# Interdiffusion when stress suppresses Kirkendall flow

When two species diffuse at different rates, more atoms cross a lattice plane in one direction than in the other. Layers that gain atoms swell, layers that lose them shrink, and the lattice planes move. This motion is the Kirkendall flow. If the layers cannot change shape freely they become stressed, and the stress acts back on both fluxes. We derive the interdiffusion coefficient with this feedback included. At each **Predict**, settle on an answer before reading on.

## Premises and conventions

1. **Geometry.** A cubic crystal is modulated in composition along its [001] axis, called $z$ or the third direction. The stack is treated as periodic, and all fields depend on $z$ and the time $t$ alone. The modulation is even about $z=0$, from which lattice displacements are measured. A rigid substrate holds the total in-plane strain at zero, and the top face carries no load.

2. **Small modulation.** The mean atomic fractions are $x_A$ and $x_B=1-x_A$, and the local fractions are $x_A+u$ and $x_B-u$. We work to first order in $u$ and in the strains, which requires $|u|\ll x_A,x_B$. The temperature $T$ is uniform, and the stack is free of stress at $t=0$.

3. **Ideal solution, equal volumes.** The species mix ideally and have the same atomic volume $\Omega$. Exchanging an A atom for a B atom therefore produces no strain.

4. **Transport.** Each species moves relative to the lattice down the gradient of its own chemical potential, with mobility $D_i/k_BT$ and no cross terms. Here $k_B$ is the Boltzmann constant, and the intrinsic diffusivities $D_A$ and $D_B$ are positive constants.

5. **Lattice sites.** Finely spread sources and sinks create and remove sites and keep the point defects in local equilibrium. The defects are left out of the count of sites and of volume. Added sites expand the material equally in all three directions.

6. **Mechanics.** The solid is linearly elastic, with uniform constants $C_{11}$ and $C_{12}$. It also creeps at constant volume, with a strain rate equal to the deviatoric stress divided by $2\eta$, where $\eta$ is the shear viscosity. A solid that cannot creep has $\eta\to\infty$.

Tensile stress is positive, and the pressure is $P=-(\sigma_{11}+\sigma_{22}+\sigma_{33})/3$. A prime means $\partial/\partial z$ and a dot means $\partial/\partial t$.

## Step 1. The fluxes in a stressed solid

> **Predict.** Does a pressure gradient push A and B in the same direction or in opposite directions?

Add $dN$ atoms to an element of volume $V$. By premise 5, each normal strain grows by one third of $\Omega\,dN/V$. The work done against the stress is

$$-V(\sigma_{11}+\sigma_{22}+\sigma_{33})\,\frac{\Omega}{3}\,\frac{dN}{V}=P\Omega\,dN .$$

This work is the same for both species. Adding it to the ideal mixing term gives, with constant reference values $\mu_i^0$,

$$\mu_A=\mu_A^0+k_BT\ln(x_A+u)+\Omega P,$$

$$\mu_B=\mu_B^0+k_BT\ln(x_B-u)+\Omega P .$$

Define the reduced pressure $p=\Omega P/k_BT$. Let $j_i$ be the atomic flux of species $i$ relative to the lattice, multiplied by $\Omega$, so that it has the units of a velocity. Premise 4 reads $j_i=-(x_iD_i/k_BT)\,\mu_i'$. To first order, $\mu_A'=k_BT(u'/x_A+p')$ and $\mu_B'=k_BT(-u'/x_B+p')$, so

$$j_A=-D_A\,(u'+x_Ap'),\qquad j_B=-D_B\,(-u'+x_Bp'). \tag{1}$$

The composition gradient drives the species in opposite directions. The pressure gradient drives both in the same direction, toward lower pressure.

## Step 2. Counting atoms

> **Predict.** A thin layer receives A and B atoms in the ratio $x_A:x_B$. Which changes, its composition or its number of sites?

Follow a thin layer bounded by two lattice planes. It holds $N=N_A+N_B$ atoms, and to first order $\dot N_i/N=-j_i'$. Let $\theta$ be the fractional increase in its number of sites. Then

$$\dot\theta=-j',\qquad j=j_A+j_B . \tag{2}$$

We call $j$ the net flux. The local fraction of A is $N_A/N$, and the quotient rule gives

$$\dot u=\frac{\dot N_A}{N}-x_A\frac{\dot N}{N}=-j_{\rm ex}',\qquad j_{\rm ex}=x_Bj_A-x_Aj_B . \tag{3}$$

We call $j_{\rm ex}$ the exchange flux. It vanishes for fluxes in the ratio $x_A:x_B$, which change the number of sites and leave the composition as it was.

Now introduce three combinations of the diffusivities:

$$\Delta=D_A-D_B,\qquad D_m=x_AD_A+x_BD_B,\qquad D_D=x_BD_A+x_AD_B .$$

Inserting (1) into the definitions of the two fluxes and collecting terms gives

$$j=-\Delta\,u'-D_m\,p', \tag{4}$$

$$j_{\rm ex}=-D_D\,u'-x_Ax_B\,\Delta\,p' . \tag{5}$$

Both couplings contain $\Delta$. Unequal diffusivities let a composition gradient drive a net flux, and they let a pressure gradient change the composition.

## Step 3. From net flux to stress

> **Predict.** A layer loses atoms while the substrate holds its width fixed. Does it go into tension or compression?

Force balance requires $\sigma_{33}'=0$, and the unloaded top face then gives $\sigma_{33}=0$ throughout. By symmetry the shear stresses vanish and $\sigma_{11}=\sigma_{22}=\sigma$. Hence $P=-2\sigma/3$.

Write $e_1$ for the in-plane elastic strain and $e_3$ for the elastic strain along $z$. Hooke's law reads

$$0=2C_{12}e_1+C_{11}e_3,\qquad \sigma=(C_{11}+C_{12})e_1+C_{12}e_3 .$$

The first relation gives $e_3=-2C_{12}e_1/C_{11}$. The second then becomes $\sigma=Ye_1$, with the biaxial modulus

$$Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The in-plane deviatoric stress is $\sigma+P=\sigma/3$, so the in-plane creep strain $\varepsilon_c$ grows at the rate $\dot\varepsilon_c=\sigma/6\eta$. The substrate makes the elastic, site-growth and creep strains add to zero:

$$\frac{\sigma}{Y}+\frac{\theta}{3}+\varepsilon_c=0 .$$

Before any creep has occurred, a layer that loses atoms ($\theta<0$) has $\sigma>0$ and is in tension.

Differentiate this constraint in time and put $\sigma=-3P/2$. The result is $\dot P=(2Y/9)\dot\theta-(Y/6\eta)P$. With (2), its reduced form is

$$\dot p=-S\,j'-\frac{p}{\tau},\qquad S=\frac{2Y\Omega}{9k_BT},\qquad \tau=\frac{6\eta}{Y} . \tag{6}$$

The pure number $S$ measures the stiffness against the thermal energy, and $\tau$ is the relaxation time of the stress.

We also need the displacement $\xi$ of the lattice planes along $z$. The total in-plane strain is zero, so $\xi'$ equals the total volume strain. Creep contributes nothing to it. The elastic part is $2e_1+e_3=-P/K$, with the bulk modulus $K=(C_{11}+2C_{12})/3$. Therefore

$$\xi'=\theta-\frac{P}{K} . \tag{7}$$

The Kirkendall velocity is $v=\dot\xi$.

## Step 4. Free flow gives the Darken value

> **Predict.** Let the solid creep so easily that no stress survives. If B is nearly immobile, can the modulation still decay?

As $\eta\to0$ the time $\tau$ tends to zero, and (6) forces $p\to0$. Equations (3) and (5) reduce to

$$\dot u=D_D\,u'',\qquad D_D=x_BD_A+x_AD_B . \tag{8}$$

This is the Darken coefficient. Equations (2) and (7) give $v'=-j'$. Both $v$ and $j$ vanish on the symmetry plane, so $v=-j=\Delta\,u'$. The lattice moves so as to carry back the volume that the net flux transports.

For $D_B\to0$ the coefficient tends to $x_BD_A$, and the modulation still decays. The A atoms leave the A-rich layers, which shrink, and dilute the B-rich layers, which swell.

## Step 5. A lattice at rest

> **Predict.** Now forbid creep and ask that the lattice planes stay at rest. What pressure gradient does this require, and which species controls the mixing?

With $\eta\to\infty$, the constraint of Step 3 gives $P=2Y\theta/9$. Since $Y=3(C_{11}-C_{12})K/C_{11}$, equation (7) becomes $\xi'=(K/C_{11})\,\theta$, and so $v=-(K/C_{11})\,j$. A lattice at rest therefore means zero net flux. Setting $j=0$ in (4) gives

$$p'=-\frac{\Delta}{D_m}\,u' . \tag{9}$$

If A is the faster species, the pressure is lowest where A is richest. Its gradient holds back the A atoms that are leaving and draws in the B atoms that are arriving.

Insert (9) into (1) and use $D_m-x_A\Delta=D_B$:

$$j_A=-D_A\left(1-\frac{x_A\Delta}{D_m}\right)u'=-\frac{D_AD_B}{D_m}\,u' .$$

Because $j_B=-j_A$, the exchange flux equals $j_A$, and (3) becomes

$$\dot u=D_N\,u'',\qquad D_N=\frac{D_AD_B}{x_AD_A+x_BD_B} . \tag{10}$$

We call $D_N$ the Nernst–Planck coefficient. Its reciprocal is $1/D_N=x_B/D_A+x_A/D_B$. Thus $D_N$ is the harmonic mean of the diffusivities, with the same weights that make $D_D$ their arithmetic mean. When $x_AD_A\gg x_BD_B$ it tends to $D_B/x_A$, and species B controls the mixing.

To compare the two coefficients, multiply out

$$D_DD_m=x_Ax_B\,(D_A^2+D_B^2)+(x_A^2+x_B^2)\,D_AD_B .$$

Subtracting $x_Ax_B\Delta^2$ leaves $(x_A+x_B)^2D_AD_B=D_AD_B$. Division by $D_m$ gives

$$D_D-D_N=\frac{x_Ax_B\,\Delta^2}{D_m}\ge0 . \tag{11}$$

Stress slows the mixing whichever species is faster. The two coefficients coincide when $D_A=D_B$, and from here on we take $\Delta\ne0$.

## Step 6. Letting the stress build up

> **Predict.** Step 5 imposed $j=0$. Yet the stack starts free of stress, and it takes a net flux to create stress. How many time scales does the full problem have?

Keep $\eta$ and $S$ finite. The equations are linear, so each Fourier component evolves separately. For a period $\Lambda$ and wave number $q=2\pi/\Lambda$, write

$$u=U(t)\cos qz,\qquad p=\Pi(t)\cos qz .$$

Equations (3) to (6) become

$$\dot U=-q^2\,(D_D\,U+x_Ax_B\Delta\,\Pi),\qquad \dot\Pi=-q^2\,(S\Delta\,U+G\,\Pi), \tag{12}$$

where $G=SD_m+1/(q^2\tau)$. Write this as $G=SD_m(1+w)$. The definitions in (6) then give

$$w=\frac{1}{SD_mq^2\tau}=\frac{1}{q^2\ell^2},\qquad \ell^2=\frac{4\eta\,\Omega D_m}{3k_BT} . \tag{13}$$

The number $w$ is the rate at which creep relaxes the pressure, divided by the rate at which diffusion relaxes it. The modulus $Y$ has cancelled from it.

Try solutions proportional to $\exp(-Dq^2t)$. They exist when the determinant of (12) vanishes:

$$(D_D-D)(G-D)-Sx_Ax_B\Delta^2=0 .$$

By (11), the part independent of $D$ is

$$SD_m\left[(1+w)D_D-(D_D-D_N)\right]=SD_m\,(D_N+wD_D).$$

The condition can therefore be written as

$$f(D)=D^2-(D_D+G)\,D+G\,D_\infty=0,\qquad D_\infty=\frac{D_N+wD_D}{1+w} . \tag{14}$$

Its roots are

$$D_\pm=\tfrac12\left[D_D+G\pm\sqrt{(D_D+G)^2-4GD_\infty}\right]. \tag{15}$$

There are two time scales, a short one $1/(D_+q^2)$ and a long one $1/(D_-q^2)$.

## Step 7. The stiff limit

> **Predict.** Let the modulus grow at fixed viscosity. Which root stays finite? Does a short period favor the Darken value or the Nernst–Planck value?

The value $D_\infty$ is a weighted mean of $D_N$ and $D_D$, so $D_\infty<D_D$ for finite $w$. Evaluate $f$ at three points:

$$f(0)=GD_\infty>0,$$

$$f(D_\infty)=D_\infty(D_\infty-D_D)<0,\qquad f(G)=G\,(D_\infty-D_D)<0 .$$

The parabola opens upward. Both roots are therefore real and positive, and both $D_\infty$ and $G$ lie between them.

The sum of the roots is $D_D+G$, so $D_+<D_D+G$. Their product is $GD_\infty$, so $D_-=GD_\infty/D_+$. Together these statements give

$$\frac{D_\infty}{1+D_D/G}<D_-<D_\infty . \tag{16}$$

As $S\to\infty$ at fixed $w$, the fast root grows without bound and the slow root tends to

$$D_\infty=\frac{D_D+q^2\ell^2D_N}{1+q^2\ell^2} . \tag{17}$$

For long periods this tends to $D_D$, and for short periods it tends to $D_N$. It lies midway between them at the crossover period $\Lambda_c=2\pi\ell$. Shortening the period speeds up diffusion while leaving the creep time $\tau$ unchanged, so creep has less time to remove the stress.

We can now check the condition imposed in Step 5. In the slow mode, the second equation of (12) gives $\Pi=-S\Delta\,U/(G-D_-)$. By (4), the net flux is $j=q(\Delta\,U+D_m\Pi)\sin qz$. Its ratio to the stress-free net flux at the same $U$ is

$$\rho=1-\frac{SD_m}{G-D_-}=\frac{SD_mw-D_-}{G-D_-} . \tag{18}$$

As $S\to\infty$, this ratio tends to $w/(1+w)$. In a stiff solid without creep the net flux thus vanishes, and $\Pi/U$ tends to $-\Delta/D_m$, in agreement with (9).

## Step 8. The whole decay

> **Predict.** Start with $U=U_0$ and no stress. Which coefficient sets the initial slope? Where are the lattice planes when mixing is complete?

At $t=0$ we have $\Pi=0$, so (12) gives $\dot U=-D_Dq^2U_0$ and $\dot\Pi=-S\Delta\,q^2U_0$. The decay begins at the Darken rate. The combination of the two modes that matches these values and slopes is

$$U=U_0\left[(1-b)\,e^{-D_-q^2t}+b\,e^{-D_+q^2t}\right],\qquad b=\frac{D_D-D_-}{D_+-D_-}, \tag{19}$$

$$\Pi=-\frac{S\Delta\,U_0}{D_+-D_-}\left[e^{-D_-q^2t}-e^{-D_+q^2t}\right]. \tag{20}$$

The weight $b$ of the fast mode tends to zero in the stiff limit. The fast mode then sets up the stress while leaving the composition unchanged. Setting $\dot\Pi=0$ shows that the stress peaks at

$$t_p=\frac{\ln(D_+/D_-)}{(D_+-D_-)\,q^2} .$$

The amplitude of the in-plane stress at any time is $-3k_BT\,\Pi/2\Omega$.

To find the final state, define $I_U=q^2\int_0^\infty U\,dt$ and $I_\Pi=q^2\int_0^\infty\Pi\,dt$. Both amplitudes decay to zero, so integrating (12) over all time gives

$$D_DI_U+x_Ax_B\Delta\,I_\Pi=U_0,\qquad S\Delta\,I_U+GI_\Pi=0 .$$

The second relation gives $I_\Pi=-\Delta\,I_U/[D_m(1+w)]$. Insert this in the first and use (11). The factor multiplying $I_U$ becomes $D_D-(D_D-D_N)/(1+w)=D_\infty$, so

$$\int_0^\infty\frac{U}{U_0}\,dt=\frac{1}{D_\infty q^2} . \tag{21}$$

This mean lifetime of the modulation does not depend on $S$. Without creep it equals $1/(D_Nq^2)$ for any positive stiffness.

By (2) and (4), the final amplitude of $\theta$ is $-(\Delta\,I_U+D_mI_\Pi)=-\Delta\,U_0\,w/(D_N+wD_D)$. The final pressure is zero, so integrating (7) gives the permanent shift of the lattice planes:

$$\xi_{\rm final}=-\frac{\Delta\,U_0}{qD_D}\,\phi\,\sin qz,\qquad \phi=\frac{wD_D}{D_N+wD_D} . \tag{22}$$

Free flow has $\phi=1$, the full Kirkendall shift. Without creep $\phi=0$, and every plane returns to its starting position.

## The result and its range

Under premises 1 to 6, suppose that $wD_D\ll D_N$ and $SD_m\gg D_D$. The first condition makes $D_\infty$ approach $D_N$ by (14), and the second makes $D_-$ approach $D_\infty$ by (16). After a transient of duration $1/(D_+q^2)$, the stress gradient cancels the net flux and the modulation decays with

$$\boxed{D=\frac{D_AD_B}{x_AD_A+x_BD_B}}$$

in place of the Darken value $x_BD_A+x_AD_B$.

## Numerical illustration: a model Si–Ge superlattice

Take A as Ge and B as Si, at a temperature of 1100 K. The mean Ge fraction is 0.3, and the modulation is sinusoidal with amplitude 0.02 and period 10 nm.

The compiled elastic constants $C_{11}$ and $C_{12}$ are 165.64 GPa and 63.94 GPa for Si (Oses 2018), and 129 GPa and 48 GPa for Ge (Råsander 2015). We assume that they hold at the annealing temperature and average them linearly at the mean composition.

We further assume ideal mixing and these model parameters:

- a common atomic volume of 0.02 nm³;
- a diffusivity $D_A$ of 4 × 10⁻²¹ m²/s and a diffusivity $D_B$ of 10⁻²¹ m²/s;
- a viscosity of 10¹⁵ Pa s.

The results below belong to this equal-volume model and are not measured properties of Si–Ge.

The biaxial modulus is 169 GPa, which makes $S$ equal to 49.3. The mean $D_m$ is 1.90 × 10⁻²¹ m²/s. Equation (13) gives a length $\ell$ of 57.8 nm, so the crossover period is 363 nm and $w$ is 7.6 × 10⁻⁴.

> **Predict.** Which limit applies to this stack, and are the Ge-rich layers in tension or compression?

The two ratios that must be small are $wD_D/D_N$, which is 0.0011, and $D_D/(SD_m)$, which is 0.033. The stack is in the Nernst–Planck regime.

| Coefficient | Value (m²/s) | Time $1/(Dq^2)$ (s) |
|---|---|---|
| Darken value $D_D$, from (8) | 3.100 × 10⁻²¹ | 817.1 |
| Nernst–Planck value $D_N$, from (10) | 2.105 × 10⁻²¹ | 1203 |
| Stiff limit $D_\infty$, from (17) | 2.106 × 10⁻²¹ | 1203 |
| Slow root $D_-$, from (15) | 2.083 × 10⁻²¹ | 1216 |
| Fast root $D_+$, from (15) | 9.480 × 10⁻²⁰ | 26.72 |

The slow root lies 1.0 % below $D_N$, whereas the Darken value exceeds it by a factor of 1.49. The fast mode carries 1.1 % of the initial amplitude.

The period $\Lambda$ is varied in the plot of the slow root $D_-$ and its stiff limit $D_\infty$, with the temperature, composition, diffusivities, elastic constants and viscosity held at the values above. The stiff limit rises from $D_N$ at short periods, such as the 10 nm of this stack, to $D_D$ at long periods, where creep has time to remove the stress, and it passes midway between them at $\Lambda_c$, which is 363 nm. The slow root follows it closely and lies slightly below it, most visibly at short periods.

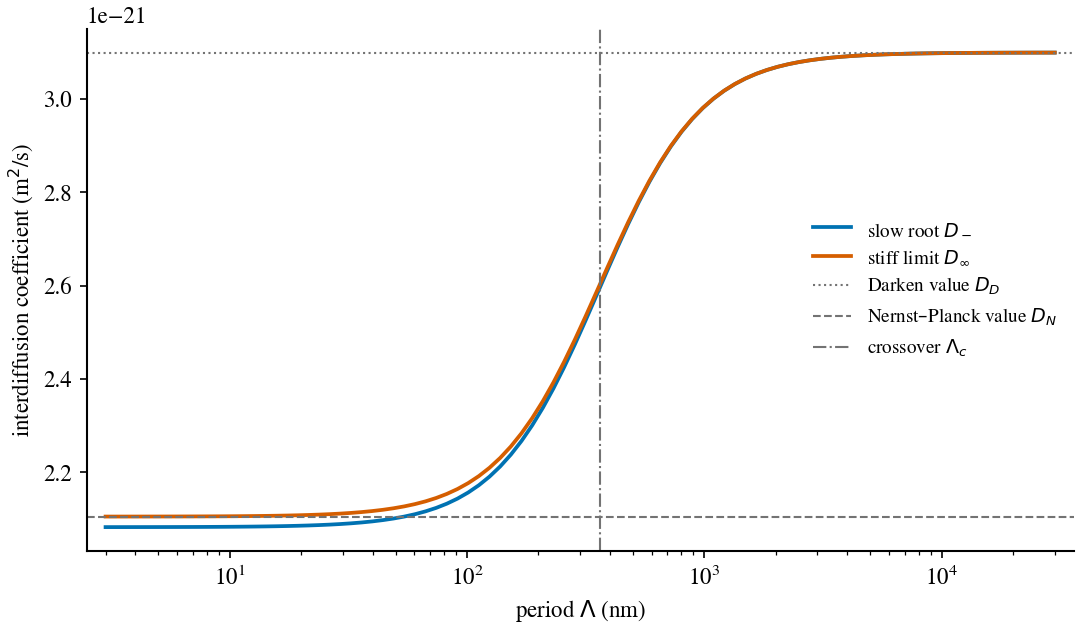

Ge is the faster species in the model, so the Ge-rich layers lose atoms and go into tension. The stress amplitude peaks at 32.6 MPa after 104 s.

In the slow mode, the ratio $\rho$ of (18) is −0.022. Its negative sign means that the small remaining net flux runs backward, returning atoms to the Ge-rich layers as the stress unloads. When mixing is complete, the permanent shift of the lattice planes is 0.11 % of the Kirkendall shift that free flow would give.